# Mean exit time from a two-state flickering superbasin

## 1. Premises and conventions

An adsorbed dimer has two orientations, A and B, which together form a superbasin. It jumps between them and eventually leaves the pair. The rates, each a probability per unit time, are

- $a$ for the jump A → B,
- $b$ for the jump B → A,
- $e_A$ for leaving the superbasin from A,
- $e_B$ for leaving the superbasin from B.

If several routes lead to the same outcome, the corresponding rate is the sum over these routes. An exit is a jump to any configuration other than A and B, such as a translation of the dimer to a neighbouring surface cell. The exit time is the time of the first such jump. A later return starts a new sojourn and does not enter the calculation.

The derivation uses three premises.

1. The jumps form a Markov process: the rates depend on the present orientation and not on earlier ones.
2. The rates are constant in time. Temperature and surroundings are therefore fixed during the sojourn.
3. The internal rates satisfy $a>0$ and $b>0$. The exit rates satisfy $e_A\ge 0$ and $e_B\ge 0$, and at least one of them is positive.

The dimer starts in A at $t=0$ unless stated otherwise. The mean exit times for a start in A and in B are called $\tau_A$ and $\tau_B$.

## 2. Master equation and decay

Let $p_A(t)$ be the probability that the dimer has not yet left and is in A at time $t$, and let $p_B(t)$ be the same for B. Each probability loses weight through all jumps out of its orientation and gains weight through the internal jump into it:

$$
\frac{dp_A}{dt}=-(a+e_A)\,p_A+b\,p_B,\qquad
\frac{dp_B}{dt}=a\,p_A-(b+e_B)\,p_B ,
$$

with $p_A(0)=1$ and $p_B(0)=0$. In matrix form this is $d\mathbf p/dt=-K\mathbf p$ with

$$
K=\begin{pmatrix} a+e_A & -b\\ -a & b+e_B\end{pmatrix}.
$$

The trace and determinant of $K$ are

$$
\sigma=a+b+e_A+e_B,
$$

$$
D=(a+e_A)(b+e_B)-ab=a e_B+b e_A+e_A e_B .
$$

The term $ab$ cancels in $D$. By premise 3, $D>0$.

The eigenvalues $\lambda$ of $K$ solve $\lambda^2-\sigma\lambda+D=0$. The discriminant of this equation is

$$
\sigma^2-4D=(a+e_A-b-e_B)^2+4ab>0 ,
$$

so there are two distinct real eigenvalues, $\lambda_1<\lambda_2$. Their sum $\sigma$ and their product $D$ are both positive, hence both eigenvalues are positive. The probabilities $p_A$ and $p_B$ are combinations of $e^{-\lambda_1t}$ and $e^{-\lambda_2t}$. They vanish exponentially as $t\to\infty$, and the time integrals used below converge.

## 3. From survival probability to mean exit time

The probability that no exit has occurred by time $t$ is $S(t)=p_A(t)+p_B(t)$. Adding the two master equations cancels the internal jumps:

$$
-\frac{dS}{dt}=e_A p_A+e_B p_B .
$$

The left side is the probability density of the exit time. Its mean follows by integration by parts:

$$
\tau_A=\int_0^\infty t\left(-\frac{dS}{dt}\right)dt
=\bigl[-tS\bigr]_0^\infty+\int_0^\infty S\,dt
=\int_0^\infty S\,dt .
$$

The boundary term is zero at $t=0$ because of the factor $t$, and zero at infinity because $S$ decays exponentially.

Define the mean times spent in the two orientations before exit,

$$
\theta_A=\int_0^\infty p_A\,dt,\qquad \theta_B=\int_0^\infty p_B\,dt .
$$

Then $\tau_A=\theta_A+\theta_B$.

## 4. Solution for the mean exit time

Integrate both master equations from zero to infinity. The left sides give the final values minus the initial values, which are $0-1$ for A and $0-0$ for B:

$$
-1=-(a+e_A)\theta_A+b\theta_B,\qquad
0=a\theta_A-(b+e_B)\theta_B .
$$

The second equation gives $\theta_B=a\theta_A/(b+e_B)$. Inserting this in the first yields

$$
1=\theta_A\left[a+e_A-\frac{ab}{b+e_B}\right]
=\theta_A\,\frac{D}{b+e_B}.
$$

Therefore

$$
\theta_A=\frac{b+e_B}{D},\qquad \theta_B=\frac{a}{D},
$$

and their sum is the mean exit time:

$$
\boxed{\;\tau_A=\frac{a+b+e_B}{a e_B+b e_A+e_A e_B}\;}
$$

Exchanging the labels A and B, and with them $a$ and $b$, leaves $D$ unchanged and gives the result for a start in B:

$$
\tau_B=\frac{a+b+e_A}{D},\qquad
\tau_A-\tau_B=\frac{e_B-e_A}{D}.
$$

Starting in the orientation with the smaller exit rate thus gives the longer mean exit time. If $e_A=e_B=e$, the denominator becomes $e(a+b+e)$, and both times reduce to $1/e$. Flickering then has no influence on the mean exit time.

The residence times also give the probabilities of leaving from either orientation. Integrating the exit flux out of A and the exit flux out of B gives, for a start in A,

$$
P_A=e_A\theta_A=\frac{e_A(b+e_B)}{D},\qquad
P_B=e_B\theta_B=\frac{a e_B}{D}.
$$

Their numerators add up to $D$, so $P_A+P_B=1$, as required for a dimer that leaves with certainty.

## 5. The same result as a sum over flickers

The sojourn can also be followed jump by jump. In A the total jump rate is $a+e_A$, so a visit to A lasts $1/(a+e_A)$ on average. It ends with a jump to B with probability $\alpha$. For a visit to B the mean duration is $1/(b+e_B)$, and it ends with a jump to A with probability $\beta$. These probabilities are

$$
\alpha=\frac{a}{a+e_A},\qquad \beta=\frac{b}{b+e_B}.
$$

For constant rates, the duration of a visit is independent of the jump that ends it. The mean durations can therefore be multiplied by the probabilities that the visits take place.

After a start in A, at least $n$ complete round trips A → B → A occur with probability $(\alpha\beta)^n$. Each visit to A is followed by a visit to B with probability $\alpha$. Summing the mean durations gives

$$
\tau_A=\sum_{n=0}^{\infty}(\alpha\beta)^n
\left[\frac{1}{a+e_A}+\frac{\alpha}{b+e_B}\right]
=\frac{1}{1-\alpha\beta}\;\frac{a+b+e_B}{(a+e_A)(b+e_B)} .
$$

The geometric series converges because at least one exit rate is positive, which makes $\alpha\beta<1$. With

$$
1-\alpha\beta=\frac{D}{(a+e_A)(b+e_B)}
$$

the sum reproduces the boxed result.

The same series counts the internal jumps. A visit to A contributes one internal jump with probability $\alpha$, and the visit to B that may follow contributes a further one with probability $\beta$. The mean number of internal jumps before exit is

$$
N=\sum_{n=0}^{\infty}(\alpha\beta)^n(\alpha+\alpha\beta)
=\frac{\alpha(1+\beta)}{1-\alpha\beta}
=\frac{a(2b+e_B)}{D}.
$$

This is the mean number of flicker events that an event-by-event simulation executes during one sojourn started in A.

## 6. Fast flickering: the equilibrium-weighted rate

Consider first the pair without exits. Its stationary weights $w_A$ and $w_B$ balance the two internal fluxes, $a w_A=b w_B$, and add up to one:

$$
w_A=\frac{b}{a+b},\qquad w_B=\frac{a}{a+b}.
$$

The exit rate averaged with these weights is

$$
k_\mathrm{eff}=w_Ae_A+w_Be_B=\frac{b e_A+a e_B}{a+b}.
$$

The weight of A contains $b$, the rate that fills A.

To compare $\tau_A$ with $1/k_\mathrm{eff}$, write $D=(a+b)k_\mathrm{eff}+e_Ae_B$. Then

$$
k_\mathrm{eff}\tau_A-1
=\frac{k_\mathrm{eff}(a+b+e_B)-D}{D}
=\frac{e_B(k_\mathrm{eff}-e_A)}{D}.
$$

Since $w_A=1-w_B$, the difference in the numerator is $k_\mathrm{eff}-e_A=w_B(e_B-e_A)$. This gives

$$
k_\mathrm{eff}\tau_A-1=\frac{a e_B}{D}\,\frac{e_B-e_A}{a+b}.
$$

The first factor is $P_B$, which lies between zero and one. Hence

$$
\left|k_\mathrm{eff}\tau_A-1\right|\le\frac{|e_B-e_A|}{a+b}.
$$

Exchanging the labels gives the same bound for $\tau_B$. The mean exit time from either start therefore approaches $1/k_\mathrm{eff}$, in relative terms, when the sum of the internal rates becomes large compared with the difference of the exit rates.

## 7. Distribution of exit times in the fast limit

A mean time alone does not establish that exit happens at a constant rate. This requires the survival probability, which has the form

$$
S(t)=c_1e^{-\lambda_1t}+c_2e^{-\lambda_2t},\qquad
\lambda_{1,2}=\frac{\sigma\mp\sqrt{\sigma^2-4D}}{2}.
$$

For a start in A, the initial conditions are $S(0)=1$ and $-S'(0)=e_A$. They give $c_1+c_2=1$ and $c_1\lambda_1+c_2\lambda_2=e_A$, with the solution

$$
c_1=\frac{\lambda_2-e_A}{\lambda_2-\lambda_1},\qquad
c_2=\frac{e_A-\lambda_1}{\lambda_2-\lambda_1}.
$$

Now let $\Gamma=a+b$ tend to infinity at fixed $a/b$, $e_A$ and $e_B$. The weights and $k_\mathrm{eff}$ stay fixed. The limit proceeds in three steps.

1. Since $\sigma/\Gamma\to1$ and $D/\Gamma^2\to0$, the larger eigenvalue obeys $\lambda_2/\Gamma\to1$.
2. The product of the eigenvalues is $D$, so
$$
\lambda_1=\frac{D}{\lambda_2}
=\frac{k_\mathrm{eff}+e_Ae_B/\Gamma}{\lambda_2/\Gamma}\;\longrightarrow\;k_\mathrm{eff}.
$$
3. The numerator of $c_2$ remains bounded while its denominator grows without limit. Thus $c_2\to0$ and $c_1\to1$.

At every fixed $t\ge0$ it follows that

$$
S(t)\longrightarrow e^{-k_\mathrm{eff}t}.
$$

The exit time becomes exponentially distributed, and the superbasin acts as a single state with the constant exit rate $k_\mathrm{eff}$. The label exchange gives the same limit for a start in B.

## 8. Illustration: a model copper dimer on Cu(111)

Consider a model Cu dimer on Cu(111) at 80 K with two orientations. All rates are taken in the Arrhenius form $\nu\exp(-E/k_\mathrm BT)$ with an assumed common prefactor $\nu$ = 10¹² s$^{-1}$. The energies are assumed parameters as well:

- The barrier for A → B is 60 meV.
- Orientation B lies 10 meV above A, which represents surroundings that make the orientations inequivalent. Both internal jumps cross the same saddle, so the barrier for B → A is 50 meV.
- The exit barrier is 130 meV from A and 110 meV from B.

The common prefactor and shared saddle give $a/b=\exp[-(E_B-E_A)/k_\mathrm BT]$, where $E_A$ and $E_B$ are the energies of the orientations. The weights $w_A$ and $w_B$ are then the Boltzmann weights of the two orientations. The four rates are:

| Process | Rate (s$^{-1}$) |
|---|---|
| A → B, $a$ | 1.66 × 10⁸ |
| B → A, $b$ | 7.08 × 10⁸ |
| exit from A, $e_A$ | 6460 |
| exit from B, $e_B$ | 1.18 × 10⁵ |

Inserting them in the boxed formula gives the mean exit time for a start in A,

$\tau_A$ = 36.3 µs.

A start in B shortens the mean exit time by $\tau_A-\tau_B$ = 4.61 ns. The equilibrium-weighted rate is $k_\mathrm{eff}$ = 2.76 × 10⁴ s$^{-1}$, and its inverse is 36.3 µs. The relative deviation $k_\mathrm{eff}\tau_A-1$ is 1.03 × 10⁻⁴, below the bound of 1.27 × 10⁻⁴ from Section 6.

The plot below shows both mean exit times against the sum of the internal rates $a+b$, with $a/b$ = 0.234, $e_A$ = 6460 s$^{-1}$ and $e_B$ = 1.18 × 10⁵ s$^{-1}$ held fixed. For slow flickering the times depend strongly on the starting orientation and lie near $1/e_A$ and $1/e_B$. As flickering becomes faster, both approach $1/k_\mathrm{eff}$, and at the internal rates of the model dimer the two curves have merged.

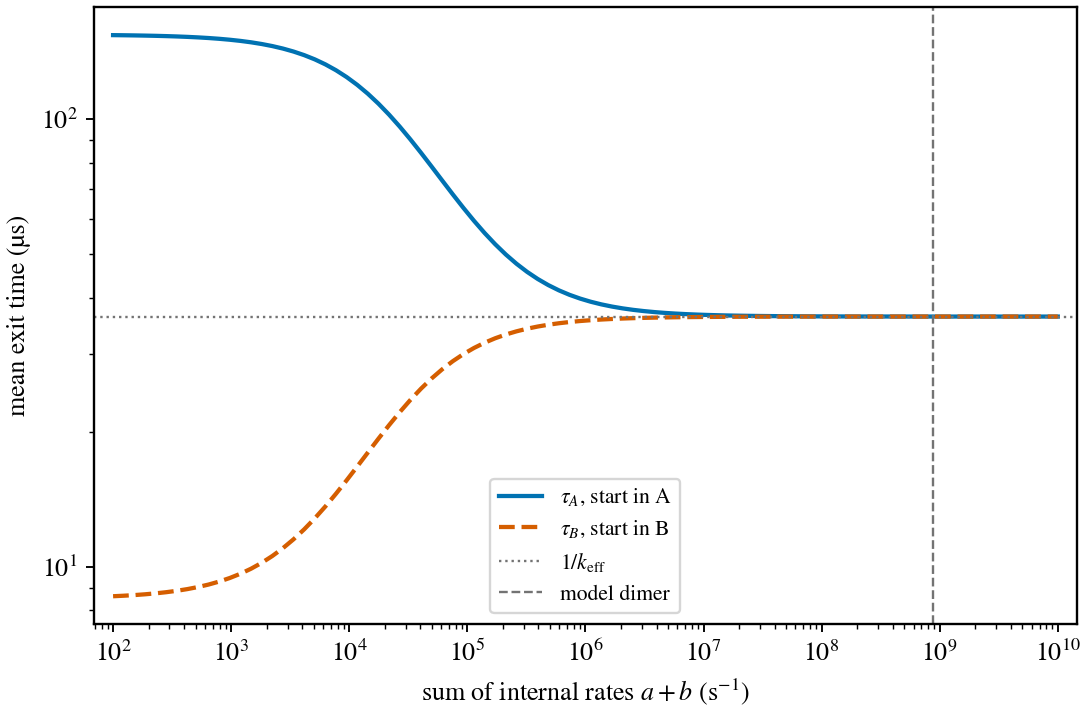

In the survival probability, the fast component has the coefficient $c_2$ = −2.41 × 10⁻⁵ and decays with the time constant $1/\lambda_2$ = 1.14 ns. The slow component decays at $\lambda_1$ = 2.76 × 10⁴ s$^{-1}$.

Before leaving, the model dimer makes on average $N$ = 9760 internal jumps. It spends a fraction $\theta_B/\tau_A$ = 0.190 of its sojourn in B, yet a fraction $P_B$ = 0.810 of the exits starts there. The less occupied orientation thus supplies most exits, because its larger exit rate outweighs its smaller occupation. These values belong to the model with the assumed barriers and prefactor.